## Hyperfine constant and g factor from a donor clock transition

**Model.** An electron spin $S=1/2$ couples to a nuclear spin $I$ in a field $B$ along $z$. With nuclear Zeeman and quadrupole energies omitted,

$$H=g_e\mu_B B S_z+A\,\mathbf S\cdot\mathbf I,$$

where the spins are dimensionless and $A$ and $g_e$ are isotropic and positive. Put $x=g_e\mu_BB/A$ and $L=I+1/2$. The projection $m=m_S+m_I$ is conserved. For $|m|<L$ the states $|m_S,m_I\rangle=|\pm\tfrac12,m\mp\tfrac12\rangle$ span the block

$$\frac HA=-\frac14+\frac12\begin{pmatrix}x+m&s\\ s&-(x+m)\end{pmatrix},\qquad s=\sqrt{L^2-m^2},$$

with energies $E_\pm(m)=-A/4\pm AR_m/2$, where $R_m=\sqrt{(x+m)^2+s^2}$.

Let also $|m-1|<L$, and put $s'=\sqrt{L^2-(m-1)^2}$. The transition between $E_+(m)$ and $E_-(m-1)$ has frequency $f=A\varphi/h$, with

$$\varphi(x)=\frac{R_m+R_{m-1}}2,\qquad \varphi''=\frac12\left(\frac{s^2}{R_m^3}+\frac{s'^2}{R_{m-1}^3}\right)>0 .$$

Its stationary point, the clock point, is therefore a unique minimum. The condition $\varphi'=0$ reads $(x+m)/R_m=-(x+m-1)/R_{m-1}$. Since $t/\sqrt{1+t^2}$ is odd and increasing, this is equivalent to $(x+m)/s=-(x+m-1)/s'$, so

$$x_c=\frac{g_e\mu_BB_c}{A}=-\frac{ms'+(m-1)s}{s+s'},\qquad \varphi_c=\frac12\sqrt{1+(s+s')^2}.$$

**Problem.** A model arsenic-75 donor in silicon, with assumed nuclear spin $I=$ 1.5, is probed on the $m=0$ transition. The readings are made for this exercise. The minimum frequency in a field sweep is $f_c=$ 383.2 MHz, with standard error $\sigma_f=$ 0.1 MHz. A probe at $f_p=$ 390 MHz, taken as error-free, is resonant at $B_1=$ 1.11 mT and $B_2=$ 6.47 mT, each with standard error $\sigma_B=$ 0.01 mT. The errors are independent. Find $A$, $g_e$ and $B_c$ with their errors.

**Solution.** Here $s=2$ and $s'=\sqrt3$, so $x_c=4-2\sqrt3$ and $\varphi_c=\sqrt{2+\sqrt3}$. The minimum gives

$$A=hf_c/\varphi_c .$$

At the probe resonances $\varphi$ equals $p=\varphi_cf_p/f_c=$ 1.9661. Dividing $R_0^2-R_{-1}^2=2x$ by $R_0+R_{-1}=2p$ gives $R_0-R_{-1}=x/p$, hence $R_0=p+x/(2p)$. Squaring, with $R_0^2=x^2+4$, yields

$$\left(1-\frac1{4p^2}\right)x^2-x+4-p^2=0 .$$

The two resonances are its roots, whose mean is $\bar x=2p^2/(4p^2-1)$. With $\bar B=(B_1+B_2)/2$,

$$g_e=\frac{A\bar x}{\mu_B\bar B},\qquad B_c=\bar B\,\frac{x_c}{\bar x}.$$

**Errors.** Define $\kappa=-d\ln\bar x/d\ln p=2/(4p^2-1)=$ 0.138. Because $\delta p/p=-\delta f_c/f_c$, to first order

$$\frac{\delta A}{A}=\frac{\delta f_c}{f_c},\qquad \frac{\delta g_e}{g_e}=(1+\kappa)\frac{\delta f_c}{f_c}-\frac{\delta\bar B}{\bar B},\qquad \frac{\delta B_c}{B_c}=\frac{\delta\bar B}{\bar B}-\kappa\frac{\delta f_c}{f_c}.$$

The independent contributions add in quadrature, with relative standard errors $\sigma_f/f_c=$ 2.6 × 10⁻⁴ and $\sigma_B/(\sqrt2\,\bar B)=$ 0.0019. The model's parameters are:

| Quantity | Value | Standard error |
|---|---|---|
| $A/h$ (MHz) | 198.36 | 0.05 |
| $g_e$ | 1.999 | 0.004 |
| $B_c$ (mT) | 3.799 | 0.007 |

The field readings dominate the errors of $g_e$ and $B_c$, whereas $A$ is insensitive to the field at first order. To second order, missing the clock field by $\sigma_B$ raises the frequency by

$$\Delta f=\frac{A}{2h}\,\varphi''(x_c)\left(\frac{g_e\mu_B\sigma_B}{A}\right)^2,$$

which is 96 Hz, less than a hundredth of $\sigma_f$.

The separation $B_2-B_1$ was not used in the inference, so it tests the model. With the inferred parameters, the roots of the quadratic lie at 1.117 mT and 6.463 mT, each within $\sigma_B$ of its reading.

The field $B$ is swept in the figure, which shows the frequency $f=A\varphi/h$ of the $m=0$ transition at the inferred $A/h=$ 198.36 MHz and $g_e=$ 1.999. The curve is flat at the clock field $B_c=$ 3.799 mT, where it has its minimum $f_c=$ 383.2 MHz. It crosses the probe frequency $f_p=$ 390 MHz once on each side of $B_c$, and the two readings mark the observed resonances.

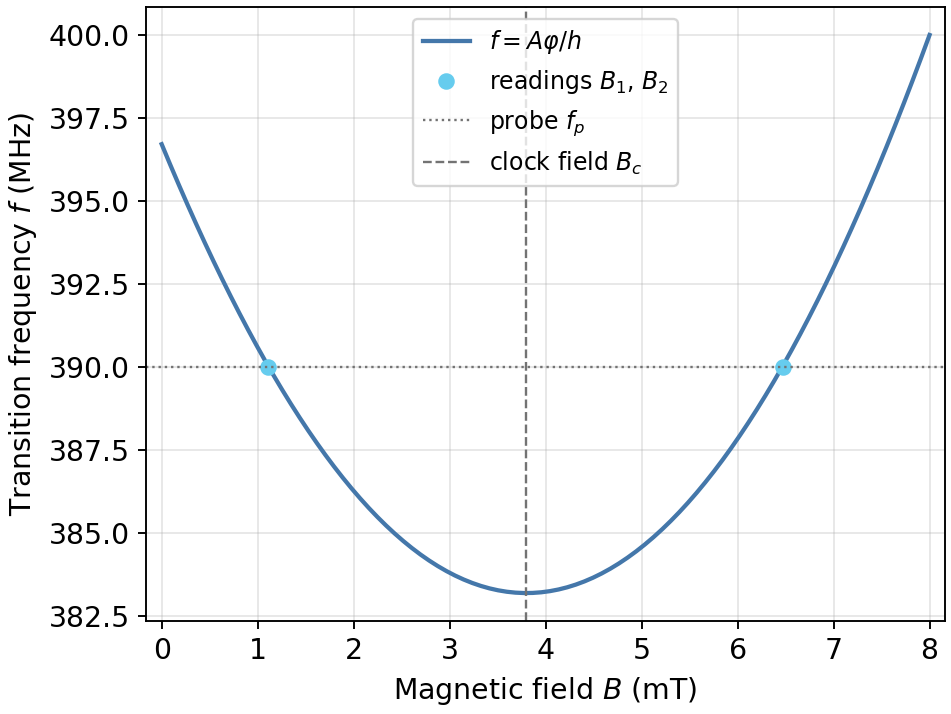

